# Spreading of a sharp coverage edge

## Premises and notation

At time $t=0$ an adsorbed layer covers one half of a flat surface, and the other half is bare. The coordinate $x$ runs perpendicular to the straight edge between the halves, with $x=0$ at the edge and $x>0$ on the bare side. The surface has $n_s$ adsorption sites per unit area. The coverage $\theta$ is the mean fraction of occupied sites, so the adsorbate density is $n=n_s\theta$. The covered side starts at coverage $\theta_0$ and density $n_0=n_s\theta_0$, and no mean quantity varies along the edge.

The flux $J$ is the net number of molecules that cross a line parallel to the edge, per unit length and unit time, counted positive towards $+x$. The collective diffusion coefficient $D$ is defined by Fick's first law,

$$J=-D\,\frac{\partial n}{\partial x}. \tag{1}$$

We work with four premises.

1. After $t=0$ no molecule adsorbs, desorbs or reacts.
2. The surface is uniform, the temperature is constant, and $D$ is a positive constant that does not depend on coverage.
3. For $t>0$ the coverage is a smooth function of a continuous coordinate $x$.
4. Both halves of the surface extend without limit.

Problems 2 to 4 use all four. Problem 5 replaces premise 3 by a discrete lattice, and Problem 6 replaces premise 4 by a periodic stripe pattern.

The complementary error function is

$$\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-s^2}\,ds .$$

It falls monotonically from 2 at $u\to-\infty$ through 1 at $u=0$ to 0 at $u\to+\infty$, and it obeys $\operatorname{erfc}(-u)=2-\operatorname{erfc}u$.

## Problem 1. A layer with constant $D$

Assume a triangular lattice of sites with nearest-neighbour distance $a$, each site holding at most one molecule. A molecule hops to each empty nearest-neighbour site at the rate $\Gamma$, and there is no interaction other than this site blocking. The edge lies parallel to a close-packed row of sites. Find the equation for the mean occupation of the rows, and show that $D$ does not depend on coverage.

### Solution

Let $s_i$ be 1 if site $i$ is occupied and 0 if it is empty. A hop from $i$ to its neighbour $j$ needs $i$ occupied and $j$ empty, so it occurs at the rate $\Gamma s_i(1-s_j)$. With angle brackets for the ensemble average, the mean net current along the bond is

$$\Gamma\,\langle s_i(1-s_j)-s_j(1-s_i)\rangle=\Gamma\,\big(\langle s_i\rangle-\langle s_j\rangle\big).$$

The products $s_is_j$ cancel before the average is taken, so this step needs no assumption about correlations between sites.

The rows parallel to the edge are a distance $b=\sqrt3\,a/2$ apart, and the site density is

$$n_s=\frac{1}{ab}=\frac{2}{\sqrt3\,a^2}.$$

Put row $m$ at $x_m=(m-\tfrac12)b$, so that the line $x=0$ runs midway between rows 0 and 1, and call its mean occupation $p_m$. Each site has two neighbours in its own row and two in each adjacent row. The bonds within a row carry no mean current, and the other four give

$$\frac{dp_m}{dt}=2\Gamma\,(p_{m+1}-2p_m+p_{m-1}). \tag{2}$$

A unit length of row $m$ holds $1/a=n_sb$ sites, each with two bonds to row $m+1$. The flux between these rows is therefore

$$J_{m\to m+1}=2\Gamma\,b\,n_s\,(p_m-p_{m+1}). \tag{3}$$

In the continuum limit $p_m-p_{m+1}$ becomes $-b\,\partial\theta/\partial x$. Comparison with Eq. (1) gives

$$D=2\Gamma b^2=\tfrac32\,\Gamma a^2 . \tag{4}$$

The coverage does not appear in Eq. (4), so this lattice gas satisfies premise 2. If the sites are occupied independently with probability $\theta$, a given molecule hops at the mean rate $6\Gamma(1-\theta)$. Site blocking thus slows the individual molecules while it leaves the collective coefficient unchanged.

## Problem 2. The coverage profile

Derive the equation of motion for $\theta(x,t)$. Solve it for the initial step, $\theta=\theta_0$ at $x<0$ and $\theta=0$ at $x>0$.

### Solution

By premise 1, the number of molecules between two lines $x_1$ and $x_2$ changes by what flows through these lines:

$$\frac{d}{dt}\int_{x_1}^{x_2}n\,dx=J(x_1,t)-J(x_2,t).$$

This holds for every interval, so $\partial n/\partial t=-\partial J/\partial x$. Inserting Eq. (1) with constant $D$ and dividing by $n_s$ gives the diffusion equation

$$\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial x^2}. \tag{5}$$

**Reduction to one variable.** A coverage lies between 0 and 1, so we seek a bounded solution. By the uniqueness theorem for the diffusion equation on the whole line, bounded and piecewise continuous initial data determine a single bounded solution.

If $\theta(x,t)$ solves Eq. (5), then so does $\theta(\lambda x,\lambda^2t)$ for any $\lambda>0$, because both sides acquire the factor $\lambda^2$. The initial step is unchanged by $x\to\lambda x$, so by uniqueness the two solutions are the same function. Choosing $\lambda^2=t_*/t$ with a fixed reference time $t_*$ shows that $\theta$ is a function of $x/\sqrt t$. We therefore define the diffusion length $\ell$ and the reduced coordinate $\eta$ by

$$\ell=2\sqrt{Dt},\qquad \eta=\frac{x}{\ell},$$

and write $\theta=\theta_0f(\eta)$. With a prime for $d/d\eta$, the derivatives are

$$\frac{\partial\theta}{\partial t}=-\frac{\theta_0\,\eta}{2t}\,f',\qquad \frac{\partial^2\theta}{\partial x^2}=\frac{\theta_0}{4Dt}\,f'',$$

and Eq. (5) becomes

$$f''+2\eta f'=0 .$$

**Integration.** At fixed $x$, the limit $t\to0$ sends $\eta$ to $-\infty$ on the covered side and to $+\infty$ on the bare side. The initial step therefore requires $f(-\infty)=1$ and $f(+\infty)=0$.

One integration gives $f'=Ae^{-\eta^2}$. Integrating this over all $\eta$ gives $f(+\infty)-f(-\infty)=A\sqrt\pi$, so $A=-1/\sqrt\pi$. Integrating from $\eta$ to infinity then gives $f=\tfrac12\operatorname{erfc}\eta$, that is,

$$\boxed{\;\theta(x,t)=\frac{\theta_0}{2}\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)\;} \tag{6}$$

This function is bounded, solves Eq. (5) and tends to the initial step at every $x\neq0$, so it is the solution sought.

## Problem 3. Position and width of the edge

Show that the midpoint of the edge stays at $x=0$, and find the coverage gradient. Determine how a line of fixed coverage $\theta_c$ moves. Find the width $w$, defined as the distance between the points at which $\theta/\theta_0$ equals $9/10$ and $1/10$.

### Solution

Since $\operatorname{erfc}0=1$, Eq. (6) gives $\theta(0,t)=\theta_0/2$ at every $t>0$. The reflection property of erfc gives

$$\theta(-x,t)=\theta_0-\theta(x,t).$$

The coverage lost at a distance $x$ behind the edge thus equals the coverage gained at the same distance in front of it.

Differentiating Eq. (6) gives

$$\frac{\partial\theta}{\partial x}=-\frac{\theta_0}{\sqrt\pi\,\ell}\,e^{-x^2/\ell^2}. \tag{7}$$

The magnitude of the gradient is a Gaussian centred on the original edge, with area $\theta_0$ and variance $\ell^2/2=2Dt$.

For $0<\theta_c<\theta_0$ the monotonic fall of erfc gives one line on which $\theta=\theta_c$. It lies at

$$x_c=2\eta_c\sqrt{Dt},\qquad \operatorname{erfc}\eta_c=\frac{2\theta_c}{\theta_0}. \tag{8}$$

Lines with $\theta_c<\theta_0/2$ have $\eta_c>0$ and advance into the bare region. Lines with $\theta_c>\theta_0/2$ retreat into the covered region.

The level $\theta_0/10$ corresponds to $\operatorname{erfc}\eta_w=1/5$, whose root is $\eta_w$ = 0.9062. By the reflection property the level $9\theta_0/10$ lies at $-\eta_w$. Hence

$$w=4\eta_w\sqrt{Dt}, \tag{9}$$

with the prefactor $4\eta_w$ = 3.625. The width does not depend on $\theta_0$, and doubling it takes four times as long.

## Problem 4. The amount that has crossed

Find the net number $N(t)$ of molecules that have crossed $x=0$ per unit edge length, once from the flux and once from the profile. Find also the net number $Q(x,t)$ that have crossed a parallel line at any position $x$, and the mean distance from the edge of the molecules on the initially bare side.

### Solution

**From the flux.** Equations (1) and (7) give

$$J(x,t)=\frac{n_0}{2}\sqrt{\frac{D}{\pi t}}\;e^{-x^2/(4Dt)}. \tag{10}$$

At $x=0$ the flux diverges as $t^{-1/2}$ for $t\to0$, but its time integral converges. With $\int_0^t t'^{-1/2}\,dt'=2\sqrt t$ we obtain

$$\boxed{\;N(t)=\int_0^tJ(0,t')\,dt'=n_0\sqrt{\frac{Dt}{\pi}}\;} \tag{11}$$

The product of a number per area and the length $\sqrt{Dt}$ is a number per length, as the definition of $N$ requires.

**From the profile.** The region beyond a line at $x\ge0$ starts empty. By premise 1, the net number that have crossed the line equals the number now found beyond it. Integration by parts gives the integrated error function

$$\operatorname{ierfc}u\equiv\int_u^\infty\operatorname{erfc}s\,ds=\frac{e^{-u^2}}{\sqrt\pi}-u\operatorname{erfc}u .$$

As the tail integral of a positive function, it is positive and falls monotonically to zero. Integrating the density $n_s\theta$ of Eq. (6) from $x$ to infinity gives $\tfrac12n_0\ell\operatorname{ierfc}(x/\ell)$. The flux in Eq. (10) is even in $x$, so for either sign of $x$

$$Q(x,t)=\frac{n_0\ell}{2}\,\operatorname{ierfc}\frac{|x|}{\ell}. \tag{12}$$

At $x=0$ we have $\operatorname{ierfc}0=1/\sqrt\pi$, so $Q(0,t)=n_0\ell/(2\sqrt\pi)$. With $\ell=2\sqrt{Dt}$ this is Eq. (11) again.

**Mean distance.** Another integration by parts gives

$$\int_0^\infty u\operatorname{erfc}u\,du=\frac{1}{\sqrt\pi}\int_0^\infty u^2e^{-u^2}\,du=\frac14 .$$

The molecules at $x>0$ therefore lie at the mean distance

$$\bar x=\frac1N\int_0^\infty x\,n\,dx=\frac{n_0\ell^2}{8N}=\frac12\sqrt{\pi Dt}.$$

**Amount and width.** Eliminating $\sqrt{Dt}$ between Eqs. (9) and (11) leaves

$$N=\frac{n_0\,w}{4\eta_w\sqrt\pi}. \tag{13}$$

The amount that has crossed is thus 0.156 times $n_0w$, and it can be found from the width and the initial density without knowing $D$ or $t$.

## Problem 5. The same edge on the lattice

Return to the lattice of Problem 1, with $p_m=\theta_0$ for $m\le0$ and $p_m=0$ for $m\ge1$ at $t=0$. Find the amount $N_{\rm lat}$ that has crossed $x=0$ without taking the continuum limit. Compare it with Eq. (11).

### Solution

Introduce the reduced time and the differences between adjacent rows,

$$\tau=4\Gamma t=\frac{2Dt}{b^2},\qquad \Delta_m=p_m-p_{m+1}.$$

Subtracting Eq. (2) for row $m+1$ from Eq. (2) for row $m$ gives

$$\frac{d\Delta_m}{d\tau}=\tfrac12\,(\Delta_{m+1}+\Delta_{m-1})-\Delta_m .$$

Initially $\Delta_0=\theta_0$ and all other differences vanish. The modified Bessel functions of the first kind obey $dI_m/d\tau=\tfrac12(I_{m+1}+I_{m-1})$, with $I_0(0)=1$ and $I_m(0)=0$ for every other integer $m$. The equation and the initial condition are therefore both met by

$$\Delta_m=\theta_0\,e^{-\tau}I_m(\tau).$$

By Eq. (3) the flux through $x=0$ is $2\Gamma b\,n_0\,e^{-\tau}I_0(\tau)$. It starts at the finite value $2\Gamma b\,n_0$, so the amount that has crossed grows at first linearly in time. The divergence of Eq. (10) at $x=0$ and $t\to0$ is thus a consequence of premise 3.

The relations $dI_0/d\tau=I_1$ and $dI_1/d\tau=I_0-I_1/\tau$ give

$$\frac{d}{d\tau}\Big[\tau e^{-\tau}(I_0+I_1)\Big]=e^{-\tau}I_0 .$$

Integrating the flux with $dt=d\tau/(4\Gamma)$ then yields

$$N_{\rm lat}=\frac{n_0b}{2}\,\tau e^{-\tau}\,\big[I_0(\tau)+I_1(\tau)\big].$$

In the same variables Eq. (11) reads $N=n_0b\sqrt{\tau/(2\pi)}$, so

$$\frac{N_{\rm lat}}{N}=\sqrt{\frac{\pi\tau}{2}}\;e^{-\tau}\,\big[I_0(\tau)+I_1(\tau)\big]. \tag{14}$$

| $\tau$ | $\sqrt{Dt}/b$ | $N_{\rm lat}/N$ |
|---|---|---|
| 1 | 0.707 | 0.8443 |
| 10 | 2.24 | 0.9872 |
| 100 | 7.07 | 0.9987 |

For large $\tau$ the Bessel functions have the asymptotic expansions

$$e^{-\tau}I_0\simeq\frac{1}{\sqrt{2\pi\tau}}\left(1+\frac{1}{8\tau}\right),\qquad e^{-\tau}I_1\simeq\frac{1}{\sqrt{2\pi\tau}}\left(1-\frac{3}{8\tau}\right).$$

To first order in $1/\tau$, Eq. (14) becomes

$$\frac{N_{\rm lat}}{N}\simeq1-\frac{1}{8\tau}=1-\frac{b^2}{16Dt}. \tag{15}$$

The lattice result approaches Eq. (11) as $\sqrt{Dt}$ grows large compared with the row spacing, and the leading relative correction falls as $1/t$.

## Problem 6. Edges in a stripe pattern

Let stripes of coverage $\theta_0$ and width $L$ alternate with bare gaps of the same width, with one gap at $0<x<L$. Under premises 1 to 3, find the coverage in this gap and the amount $N_{\rm per}$ that has crossed the edge at $x=0$. Bound the differences from the results for an isolated edge.

### Solution

**Coverage.** Equation (5) is linear, so solutions may be added. The stripe at $-L<x<0$ is a step at $x=0$ minus a step at $x=-L$, and it contributes

$$\frac{\theta_0}{2}\left[\operatorname{erfc}\frac{x}{\ell}-\operatorname{erfc}\frac{x+L}{\ell}\right].$$

Adding all stripes to the left of the gap and their mirror images to the right gives, for $0<x<L$,

$$\theta_{\rm per}=\frac{\theta_0}{2}\sum_{k=0}^\infty(-1)^k\left[\operatorname{erfc}\frac{kL+x}{\ell}+\operatorname{erfc}\frac{(k+1)L-x}{\ell}\right].$$

The first term of the first series is the isolated edge, Eq. (6). Both series alternate with terms that fall monotonically to zero, so by the Leibniz criterion each remainder has the sign of its first term and is smaller in magnitude. In units of $\theta_0/2$, the rest of the first series lies between $-\operatorname{erfc}[(L+x)/\ell]$ and 0, and the whole second series lies between 0 and $\operatorname{erfc}[(L-x)/\ell]$. The second bound is the larger in magnitude, so

$$|\theta_{\rm per}-\theta|<\frac{\theta_0}{2}\operatorname{erfc}\frac{L-x}{\ell}. \tag{16}$$

**Amount.** The pattern has an edge at $x=kL$ for every integer $k$. For even $k$ the coverage steps down towards $+x$ and drives a positive flux, and for odd $k$ it steps up and drives a negative one. Each edge therefore carries the amount $(-1)^kQ(kL,t)$ through $x=0$. Summing Eq. (12) over all edges and pairing $k$ with $-k$ gives

$$N_{\rm per}=N\left[1+2\sqrt\pi\sum_{k=1}^\infty(-1)^k\operatorname{ierfc}\frac{kL}{\ell}\right].$$

The Leibniz criterion applies again:

$$0<1-\frac{N_{\rm per}}{N}<2\sqrt\pi\,\operatorname{ierfc}\frac{L}{\ell}. \tag{17}$$

Equation (11) thus overestimates the transfer across an edge of this pattern, by a relative amount whose bound grows with time. For a chosen tolerance of 0.01, the bound reaches the tolerance at $L/\ell$ = 1.77. The isolated-edge formula meets this tolerance as long as $Dt/L^2$ does not exceed 0.0799.

## Problem 7. A patterned CO layer on Pt(111)

A Pt(111) contact film carries CO in stripes of width $L$ = 10 µm, separated by bare gaps of the same width. The initial coverage in the stripes is $\theta_0$ = 0.4, and the film is held at $T$ = 200 K.

Platinum is listed as face-centred cubic in the compilation of Li (2021), and a (111) plane of that structure is a triangular lattice. Model the layer as the lattice gas of Problem 1, with one site per surface atom, with premise 1, and with the Arrhenius hop rate

$$\Gamma=\nu\,e^{-E/(k_BT)},$$

where $k_B$ is the Boltzmann constant. The assumed parameters are a site spacing $a$ = 0.28 nm, an attempt frequency $\nu$ = 10¹² s⁻¹ per hop direction and a barrier $E$ = 0.30 eV. All results in this problem and the next belong to this model and are not measured properties of CO on platinum.

(a) Find $n_0$ and $D$.

(b) Find the edge width, the amount that has crossed, and the net fraction of the CO that has left the stripes after 10 s, 100 s and 1000 s.

(c) Check the use of the continuum formula for an isolated edge at these times.

(d) A made-up reading on a second sample, with the same pattern, coverage and temperature, gives $w$ = 3 µm after 100 s. Find $D$, $N$ and the barrier that the reading implies for the same assumed $a$ and $\nu$.

### Solution

**(a)** The site density is $n_s=2/(\sqrt3\,a^2)$ = 14.7 nm⁻², so the stripes start with $n_0$ = 5.89 molecules per nm². The reduced barrier is $E/(k_BT)$ = 17.4, which gives a hop rate of $\Gamma$ = 2.76 × 10⁴ s⁻¹. Equation (4) then gives $D$ = 3240 nm²/s, or 3.24 × 10⁻¹¹ cm²/s.

**(b)** The width follows from Eq. (9) and the amount from Eq. (11). A stripe starts with $n_0L$ molecules per unit length and loses them across two edges. With both edges treated as isolated, the net fraction lost is

$$\phi=\frac{2N}{n_0L}=\frac{2}{L}\sqrt{\frac{Dt}{\pi}} .$$

| $t$ (s) | $\ell$ (µm) | $w$ (µm) | $N$ (molecules per nm of edge) | $\phi$ |
|---|---|---|---|---|
| 10 | 0.360 | 0.653 | 598 | 0.0203 |
| 100 | 1.14 | 2.06 | 1890 | 0.0642 |
| 1000 | 3.60 | 6.53 | 5980 | 0.203 |

Each tenfold increase in time multiplies $\ell$, $w$, $N$ and $\phi$ by $\sqrt{10}$. By Eq. (6) the coverage on the original edge line stays at 0.20 during this spreading.

The coverage $\theta$ of Eq. (6) is plotted across an isolated edge after 10 s, 100 s and 1000 s, for the model layer with $\theta_0$ = 0.4 and $D$ = 3240 nm²/s at 200 K. All three profiles pass through $\theta_0/2$ at $x=0$, and the loss on the covered side mirrors the gain on the bare side. The width $w$ is the distance between the points at which a profile crosses the marked levels $9\theta_0/10$ and $\theta_0/10$, and it grows from 0.653 µm to 6.53 µm.

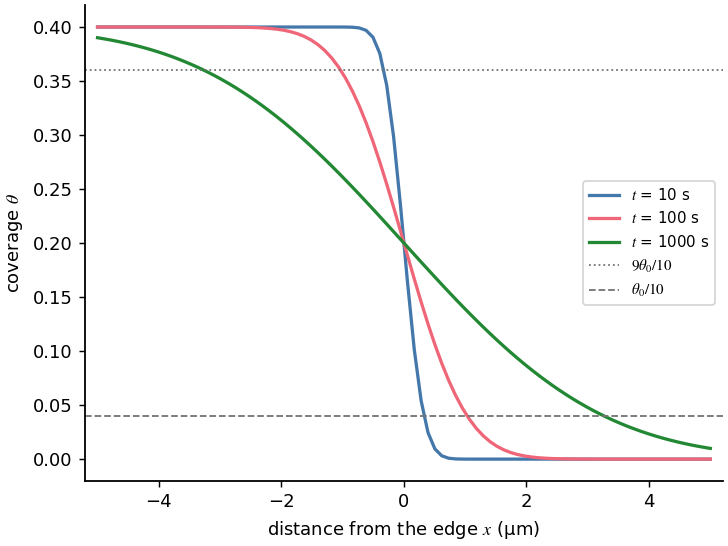

**(c)** The leading lattice correction in Eq. (15) is largest at the shortest time. With $b$ = 0.242 nm it amounts to $b^2/(16Dt)$ = 1.1 × 10⁻⁷ after 10 s.

The bound on the effect of the other edges, Eq. (17), is largest at the longest time. After 1000 s the ratio $L/\ell$ is 2.78, and the relative shortfall is less than 4.9 × 10⁻⁵.

Both corrections to $N$ lie below the tolerance of 0.01 chosen in Problem 6. The bound in Eq. (17) stays within that tolerance up to $t$ = 2470 s.

**(d)** Solving Eq. (9) for the diffusion coefficient gives

$$D=\frac{w^2}{16\,\eta_w^2\,t},$$

which is 6850 nm²/s for the reading. Equation (13) gives $N$ = 2750 molecules per nm of edge. For this value of $D$ the bound in Eq. (17) is also below the tolerance. Inverting Eq. (4) with the Arrhenius rate gives

$$E=k_BT\,\ln\frac{3\nu a^2}{2D}, \tag{18}$$

so within the model the reading implies a barrier of 0.287 eV.

## Problem 8. How long the CO pattern keeps its gaps open

The gaps of the model pattern in Problem 7 are to stay open for a later precursor dose. The requirement is that the CO coverage at the distance $x_c$ = 2 µm from an edge, inside the gap, does not exceed $\theta_c$ = 0.02. Use the assumed barrier of 0.30 eV.

(a) Find the longest allowed waiting time at 200 K.

(b) Find the highest constant temperature that allows a wait of 1000 s.

(c) Find how much CO has crossed each edge when the limit is reached, and check the effect of the other edges at that moment.

### Solution

**(a)** At fixed $x>0$ the argument of erfc in Eq. (6) falls with time, so the coverage rises monotonically. The requirement is therefore met until the line of coverage $\theta_c$ arrives at $x_c$. In Eq. (8) we have $2\theta_c/\theta_0$ = 0.10, whose root is $\eta_c$ = 1.163. The arrival time is

$$t_{\max}=\frac{x_c^2}{4\eta_c^2D},$$

which is 228 s at 200 K.

**(b)** For a prescribed waiting time $t$, the same relation limits the diffusion coefficient to

$$D_{\max}=\frac{x_c^2}{4\eta_c^2\,t},$$

here 739 nm²/s. Since $D$ rises monotonically with temperature, Eq. (18) turns this into an upper limit on the temperature,

$$T_{\max}=\frac{E}{k_B\ln\!\big[3\nu a^2/(2D_{\max})\big]} .$$

The model gives $T_{\max}$ = 184 K. Cooling by 15.7 K thus lengthens the allowed wait by a factor of 4.38.

The allowed time varies as $1/D$ and hence as $e^{E/(k_BT)}$. At a fixed time, $w$ and $N$ vary as $\sqrt D$ and hence as $e^{-E/(2k_BT)}$, so an Arrhenius plot of either has a slope that corresponds to half the hop barrier.

**(c)** When the limit is reached, Eq. (8) fixes the diffusion length at $\ell=x_c/\eta_c$ = 1.72 µm, whatever the temperature. Equation (11), written as $N=n_0\ell/(2\sqrt\pi)$, becomes

$$N=\frac{n_0\,x_c}{2\sqrt\pi\,\eta_c}.$$

At this value of $\ell$, Eq. (16) shows that the other edges change the coverage at $x_c$ by less than 9.4 × 10⁻¹², and the bound in Eq. (17) is below the tolerance of Problem 6.

The expression for $N$ contains neither $\nu$ nor $E$, so the waits found in (a) and (b) end with the same profile and the same transfer. In both cases the edge of the model CO pattern has spread to a width of 3.12 µm, and 2860 molecules per nm of edge have crossed into the gap, which over both edges is a fraction 0.0970 of the CO in a stripe.